\section*{Optimum retardance of a uniformly rotating retarder polarimeter}

The detection arm of my ellipsometer receives light reflected from a film-covered wafer. It holds a retarder that turns about the beam, a fixed linear polariser and a detector. I want the retardance $\delta$ that gives the smallest summed variance of the four Stokes parameters, and I want to know what a quarter-wave plate costs against it.

\subsection*{Premises and conventions}

\begin{itemize}
\item The field varies as $e^{-i\omega t}$, with transverse amplitudes $E_x$ and $E_y$. With angle brackets for the time average,
\begin{equation}
\begin{aligned}
S_0&=\langle|E_x|^2\rangle+\langle|E_y|^2\rangle, & S_1&=\langle|E_x|^2\rangle-\langle|E_y|^2\rangle,\\
S_2&=2\,\mathrm{Re}\langle E_x^*E_y\rangle, & S_3&=2\,\mathrm{Im}\langle E_x^*E_y\rangle .
\end{aligned}
\label{eq:stokes}
\end{equation}
\item The retarder is lossless, its retardance is known, and $0<\delta<\pi$. Its fast axis makes the angle $\theta$ with $x$. The polariser is ideal and passes $x$.
\item In each half-turn I take $L\ge5$ instantaneous readings at $\theta_k=\pi k/L$, with $k=0,\dots,L-1$. I repeat this for $K$ half-turns, so there are $N=KL$ readings. The input light stays the same throughout.
\item Each reading is the transmitted intensity plus noise of zero mean and variance $\sigma^2$. The noise of different readings is uncorrelated, and $\sigma$ does not depend on the signal.
\end{itemize}

I abbreviate
\begin{equation}
p=\cos^2\frac{\delta}{2},\qquad q=\sin^2\frac{\delta}{2},\qquad p+q=1 .
\label{eq:pq}
\end{equation}
Both are positive in the stated range of $\delta$.

\subsection*{The signal}

With the common phase removed, the retarder multiplies the field component along its fast axis by $e^{-i\delta/2}$ and the component along its slow axis by $e^{+i\delta/2}$. If $\mathbf f$ and $\mathbf s$ are unit vectors along these axes, its Jones matrix is
\begin{equation}
J=e^{-i\delta/2}\,\mathbf f\mathbf f^{\mathsf T}+e^{i\delta/2}\,\mathbf s\mathbf s^{\mathsf T}
=\cos\frac{\delta}{2}\,\mathbf 1-i\sin\frac{\delta}{2}
\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.
\label{eq:jones}
\end{equation}
Here I used $\mathbf f\mathbf f^{\mathsf T}+\mathbf s\mathbf s^{\mathsf T}=\mathbf 1$, and the last matrix is $\mathbf f\mathbf f^{\mathsf T}-\mathbf s\mathbf s^{\mathsf T}$ with $\mathbf f=(\cos\theta,\sin\theta)$ and $\mathbf s=(-\sin\theta,\cos\theta)$.

The polariser keeps the $x$ component of the result:
\begin{equation}
E_{\rm out}=\left(\cos\frac{\delta}{2}-i\sin\frac{\delta}{2}\cos2\theta\right)E_x-i\sin\frac{\delta}{2}\sin2\theta\,E_y .
\label{eq:eout}
\end{equation}
I square the modulus and average over time. The real part of the cross term splits into an $S_2$ part and an $S_3$ part, because $2\,\mathrm{Re}\langle -iE_x^*E_y\rangle=S_3$:
\begin{equation}
\begin{aligned}
I(\theta)={}&(p+q\cos^22\theta)\langle|E_x|^2\rangle+q\sin^22\theta\,\langle|E_y|^2\rangle\\
&+q\sin2\theta\cos2\theta\,S_2+\sqrt{pq}\,\sin2\theta\,S_3 .
\end{aligned}
\label{eq:raw}
\end{equation}
The square root is $\sin(\delta/2)\cos(\delta/2)$, which is positive for $0<\delta<\pi$.

Now I insert $\langle|E_x|^2\rangle=(S_0+S_1)/2$ and $\langle|E_y|^2\rangle=(S_0-S_1)/2$. The coefficient of $S_0$ is $(p+q)/2=1/2$. The coefficient of $S_1$ is $(p+q\cos4\theta)/2$. Hence
\begin{equation}
I(\theta)=\tfrac12(S_0+pS_1)+\tfrac q2S_1\cos4\theta+\tfrac q2S_2\sin4\theta+\sqrt{pq}\,S_3\sin2\theta .
\label{eq:signal}
\end{equation}
The signal has four harmonic coefficients for four unknowns. The linear parameters $S_1$ and $S_2$ sit in the fourth harmonic of the plate angle, and the circular parameter $S_3$ sits in the second. The constant term mixes $S_0$ with $S_1$, and this mixing will carry noise from $S_1$ into $S_0$.

\subsection*{Recovering the Stokes parameters}

Write $\varphi_k=2\theta_k=2\pi k/L$. The geometric sum over one half-turn gives
\begin{equation}
\sum_{k=0}^{L-1}e^{im\varphi_k}=0\qquad(m=1,2,3,4),
\label{eq:sum}
\end{equation}
since $L\ge5$ does not divide any of these $m$. Products of two of the functions $1$, $\cos2\varphi$, $\sin2\varphi$, $\sin\varphi$ contain harmonics of $\varphi$ up to the fourth. So the four functions are mutually orthogonal on the sampling angles. The mean square of the constant is 1, and the mean square of each of the other three is $1/2$.

Let $I_k$ now denote the noisy readings, with $k$ running over all $N$ of them. I form
\begin{equation}
\begin{aligned}
a_0&=\frac1N\sum_kI_k, & a_4&=\frac2N\sum_kI_k\cos4\theta_k,\\
b_4&=\frac2N\sum_kI_k\sin4\theta_k, & b_2&=\frac2N\sum_kI_k\sin2\theta_k .
\end{aligned}
\label{eq:coeffs}
\end{equation}
By orthogonality their mean values are the four coefficients in \eqref{eq:signal}. Solving for the Stokes parameters gives the estimates
\begin{equation}
\hat S_1=\frac{2a_4}{q},\qquad \hat S_2=\frac{2b_4}{q},\qquad \hat S_3=\frac{b_2}{\sqrt{pq}},\qquad \hat S_0=2a_0-\frac{2p}{q}\,a_4 .
\label{eq:estimates}
\end{equation}

I should make sure that another way of processing the same readings cannot do better. The coefficients \eqref{eq:coeffs} are the orthogonal projections of the readings on the four functions, so they are the least-squares coefficients. The map from coefficients to Stokes parameters is linear and invertible, so \eqref{eq:estimates} is the least-squares estimate of the Stokes parameters. For uncorrelated noise of equal variance, the Gauss--Markov theorem then says that no linear unbiased estimate has a smaller variance in any of the four parameters.

\subsection*{The summed variance}

The noise in $a_0$ is an average of $N$ uncorrelated terms. For $a_4$ the variance is $(4\sigma^2/N^2)\sum_k\cos^24\theta_k$, and the sum equals $N/2$. The other two harmonics behave in the same way:
\begin{equation}
\mathrm{var}(a_0)=\frac{\sigma^2}{N},\qquad
\mathrm{var}(a_4)=\mathrm{var}(b_4)=\mathrm{var}(b_2)=\frac{2\sigma^2}{N}.
\label{eq:varcoeff}
\end{equation}
All covariances vanish by orthogonality. From \eqref{eq:estimates},
\begin{equation}
\begin{aligned}
\mathrm{var}(\hat S_0)&=\frac{4\sigma^2}{N}\left(1+\frac{2p^2}{q^2}\right), &
\mathrm{var}(\hat S_1)&=\frac{4\sigma^2}{N}\,\frac{2}{q^2},\\
\mathrm{var}(\hat S_2)&=\frac{4\sigma^2}{N}\,\frac{2}{q^2}, &
\mathrm{var}(\hat S_3)&=\frac{4\sigma^2}{N}\,\frac{1}{2pq}.
\end{aligned}
\label{eq:vars}
\end{equation}
The common factor $4\sigma^2/N$ is the variance of twice the mean reading, $2a_0$. I use it as the unit of variance. The sum of the four is then
\begin{equation}
V=\frac{4\sigma^2}{N}\,F,\qquad F=1+\frac{4+2p^2}{q^2}+\frac{1}{2pq}.
\label{eq:F}
\end{equation}
The dimensionless figure $F$ depends on the retardance and on nothing else. For a quarter-wave plate $p=q=1/2$, and the three terms are 1, 18 and 2, so $F=21$.

The two ends of the range show the conflict. As $\delta\to0$, $q$ tends to zero and the fourth harmonic disappears, so $S_1$ and $S_2$ are lost. As $\delta\to\pi$, $p$ tends to zero and the second harmonic disappears, so $S_3$ is lost. $F$ diverges at both ends, and the minimum lies between them.

\subsection*{The minimum in closed form}

I eliminate $p=1-q$. Two pieces of \eqref{eq:F} become
\begin{equation}
\frac{4+2(1-q)^2}{q^2}=\frac6{q^2}-\frac4q+2,\qquad
\frac1{2q(1-q)}=\frac1{2q}+\frac1{2(1-q)} ,
\label{eq:pieces}
\end{equation}
so that
\begin{equation}
F(q)=3+\frac{6}{q^2}-\frac{7}{2q}+\frac{1}{2(1-q)} .
\label{eq:Fq}
\end{equation}
The first two derivatives are
\begin{equation}
F'(q)=-\frac{12}{q^3}+\frac{7}{2q^2}+\frac{1}{2(1-q)^2},\qquad
F''(q)=\frac{36}{q^4}-\frac{7}{q^3}+\frac{1}{(1-q)^3}.
\label{eq:derivs}
\end{equation}
For $0<q<1$ the first two terms of $F''$ combine to $(36-7q)/q^4>0$, and the third is positive too. So $F$ is strictly convex. Since it diverges at both ends, it has a single minimum, and this is the single zero of $F'$ in the interval.

I multiply $F'(q)=0$ by $2q^3(1-q)^2$:
\begin{equation}
(7q-24)(1-q)^2+q^3=8q^3-38q^2+55q-24=0 .
\label{eq:cubic}
\end{equation}
The value $q=3/2$ solves this, which lets me split off a linear factor:
\begin{equation}
(2q-3)(4q^2-13q+8)=0 .
\label{eq:factor}
\end{equation}
The linear factor has its zero outside the interval. The quadratic has the zeros $(13\pm\sqrt{41})/8$, of which the one with the plus sign exceeds 1. What remains is
\begin{equation}
q_*=\frac{13-\sqrt{41}}{8},\qquad p_*=\frac{\sqrt{41}-5}{8}.
\label{eq:qstar}
\end{equation}
With $\cos\delta=p-q$ the optimum retardance follows:
\begin{equation}
\boxed{\;\cos\delta_*=\frac{\sqrt{41}-9}{4},\qquad \delta_*=130.5^\circ\;}
\label{eq:dstar}
\end{equation}

For the value of the minimum I need three reciprocals. Rationalising the denominators gives
\begin{equation}
\frac1{q_*}=\frac{13+\sqrt{41}}{16},\qquad
\frac1{q_*^2}=\frac{105+13\sqrt{41}}{128},\qquad
\frac1{1-q_*}=\frac{\sqrt{41}+5}{2}.
\label{eq:recips}
\end{equation}
I put these into \eqref{eq:Fq} over the common denominator 64:
\begin{equation}
F_*=\frac{192+(315+39\sqrt{41})-(182+14\sqrt{41})+(80+16\sqrt{41})}{64}
=\frac{405+41\sqrt{41}}{64}=10.43.
\label{eq:Fmin}
\end{equation}

\subsection*{How much room is left below this value}

Could a different set of analyser states do better with the same number of readings? I now drop the rotating plate and let reading $k$ have the mean value
\begin{equation}
I_k=\tfrac12\left(S_0+\mathbf u_k\cdot\mathbf S\right),\qquad \mathbf S=(S_1,S_2,S_3),\qquad |\mathbf u_k|\le1 .
\label{eq:general}
\end{equation}
The noise premises stay as they were. Let $\mathbf m$ be the mean of the vectors $\mathbf u_k$, and let $Q$ be the mean of the matrices $\mathbf u_k\mathbf u_k^{\mathsf T}$. The least-squares covariance is $\sigma^2$ times the inverse of the normal matrix, which is
\begin{equation}
\frac N4A,\qquad A=\begin{pmatrix}1&\mathbf m^{\mathsf T}\\ \mathbf m&Q\end{pmatrix}.
\label{eq:A}
\end{equation}
All four parameters can be recovered when $A$ is invertible, and then $A$ is positive definite. The figure to compare with is $F=\mathrm{tr}\,A^{-1}$.

Set $C=Q-\mathbf m\mathbf m^{\mathsf T}$. For any $\mathbf x\neq0$, the quadratic form of $A$ at the vector $(-\mathbf m\cdot\mathbf x,\mathbf x)$ equals $\mathbf x^{\mathsf T}C\mathbf x$, so $C$ is positive definite as well. Multiplication by $A$ confirms that
\begin{equation}
A^{-1}=\begin{pmatrix}1+\mathbf m^{\mathsf T}C^{-1}\mathbf m&-\mathbf m^{\mathsf T}C^{-1}\\ -C^{-1}\mathbf m&C^{-1}\end{pmatrix},
\qquad
F=1+\mathbf m^{\mathsf T}C^{-1}\mathbf m+\mathrm{tr}\,C^{-1}.
\label{eq:Ainv}
\end{equation}
The middle term of $F$ is not negative. For the last term let $c_1,c_2,c_3$ be the eigenvalues of $C$. Their sum is $\mathrm{tr}\,Q-|\mathbf m|^2\le1$, because $\mathrm{tr}\,Q$ is the mean of $|\mathbf u_k|^2$. The Cauchy--Schwarz inequality gives
\begin{equation}
\left(\sum_i\frac1{c_i}\right)\left(\sum_ic_i\right)\ge9
\quad\Longrightarrow\quad \mathrm{tr}\,C^{-1}\ge9
\quad\Longrightarrow\quad F\ge10 .
\label{eq:bound}
\end{equation}
Equality requires $\mathbf m=0$ and $c_1=c_2=c_3=1/3$. Four unit vectors that point to the corners of a regular tetrahedron meet both conditions, so the bound can be reached within the model \eqref{eq:general}.

The rotating retarder is a special case. Comparing \eqref{eq:signal} with \eqref{eq:general}, I read off
\begin{equation}
\mathbf u=\left(p+q\cos4\theta,\;q\sin4\theta,\;2\sqrt{pq}\,\sin2\theta\right),
\label{eq:u}
\end{equation}
and $|\mathbf u|^2=p^2+q^2+2pq(\cos4\theta+2\sin^22\theta)=(p+q)^2=1$. Uniform sampling gives
\begin{equation}
\mathbf m=(p,0,0),\qquad C=\mathrm{diag}\left(\frac{q^2}{2},\frac{q^2}{2},2pq\right).
\label{eq:mC}
\end{equation}
Put into \eqref{eq:Ainv}, these return $F=1+2p^2/q^2+4/q^2+1/(2pq)$. This is \eqref{eq:F} again, reached by a second route.

Uniform rotation cannot meet the bound, because $\mathbf m=0$ would need $p=0$, and there $C$ is singular. The optimum plate nevertheless comes within 4.3\% of it. Under the stated noise premises, no other choice of analyser states can lower the summed variance by more than this margin allows.

\subsection*{How sharply the retardance must be met}

Since $dq/d\delta=\tfrac12\sin\delta=\sqrt{pq}$ and $F'(q_*)=0$, the second derivative with respect to $\delta$ at the optimum is
\begin{equation}
\left.\frac{d^2F}{d\delta^2}\right|_{\delta_*}=p_*q_*\,F''(q_*)=36.3\ \mathrm{rad}^{-2}.
\label{eq:curv}
\end{equation}
The first-order change vanishes, so I expect a loose tolerance. Direct evaluation of \eqref{eq:F} at 5$^\circ$ below and above $\delta_*$ gives $F=10.56$ and $F=10.58$. The increases over $F_*$ are 1.3\% and 1.4\%. This concerns the choice of plate. The retardance used in \eqref{eq:estimates} must still be the true one, as the premises state.

\subsection*{Illustration: the quarter-wave plate}

I take a quarter-wave plate, $\delta=90^\circ$, with $L=12$ readings per half-turn and a noise of $\sigma=0.1\%$ of $S_0$ in each reading. Both numbers are chosen conditions of the exercise. From \eqref{eq:vars}, the variances in units of $4\sigma^2/N$ are as follows, with the optimum plate beside them.

\begin{center}
\begin{tabular}{lcc}
 & quarter-wave plate & optimum plate\\ \hline
$\hat S_0$ & 3 & 1.09\\
$\hat S_1$ & 8 & 2.94\\
$\hat S_2$ & 8 & 2.94\\
$\hat S_3$ & 2 & 3.46\\ \hline
sum $F$ & 21 & 10.43
\end{tabular}
\end{center}

The quarter-wave plate measures $S_3$ better than the optimum plate does, but it pays for this in $S_1$ and $S_2$, whose variances dominate its sum.

From the quarter-wave plate to $\delta_*$ the sum $F$ falls as the variances of $\hat S_1$ and $\hat S_2$ shrink, and beyond $\delta_*$ the growing variance of $\hat S_3$ drives it up again. The curves show $F$ and the separate variances against the retardance for uniform rotation, in units of $4\sigma^2/N$ with $\sigma$ and $N$ held fixed. The minimum lies just above the horizontal line, which marks the bound \eqref{eq:bound}.

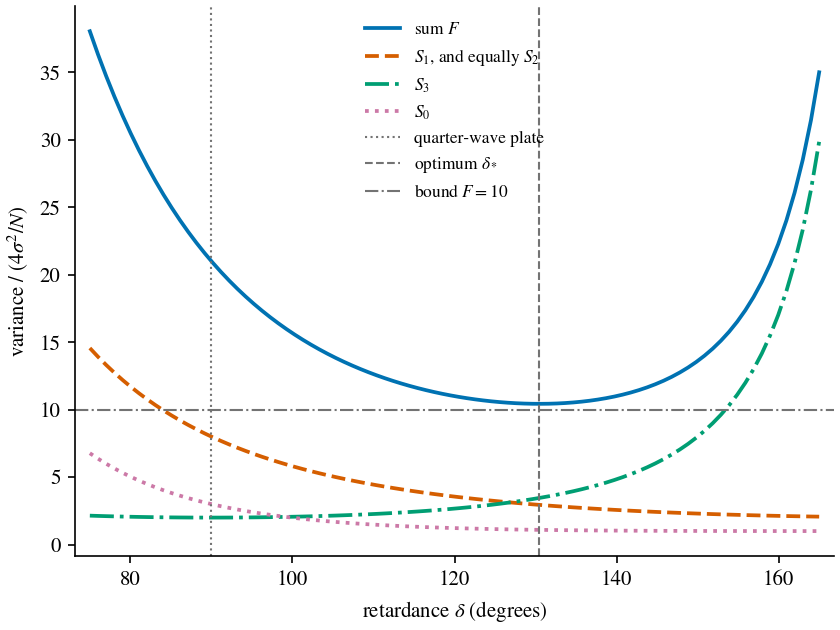

After one half-turn, $N=L$, the quarter-wave plate gives standard deviations of 0.100\% of $S_0$ for $\hat S_0$, 0.163\% for each of $\hat S_1$ and $\hat S_2$, and 0.0816\% for $\hat S_3$. The root of the summed variance is
\begin{equation}
\frac{\sqrt V}{S_0}=\frac{2\sigma}{S_0}\sqrt{\frac{F}{L}}=0.265\% .
\label{eq:rss}
\end{equation}

Suppose I want this root to be no larger than $t=0.015\%$ of $S_0$. With $N=KL$ in \eqref{eq:F}, the number of half-turns must satisfy
\begin{equation}
K\ge\frac{4F}{L}\left(\frac{\sigma}{t\,S_0}\right)^2 ,
\label{eq:K}
\end{equation}
where $t$ enters as a fraction. The quarter-wave plate needs $K=312$ half-turns, and the plate with $\delta_*=130.5^\circ$ needs $K=155$. Before rounding to whole half-turns, the ratio of the two measuring times is $F(90^\circ)/F_*=2.01$.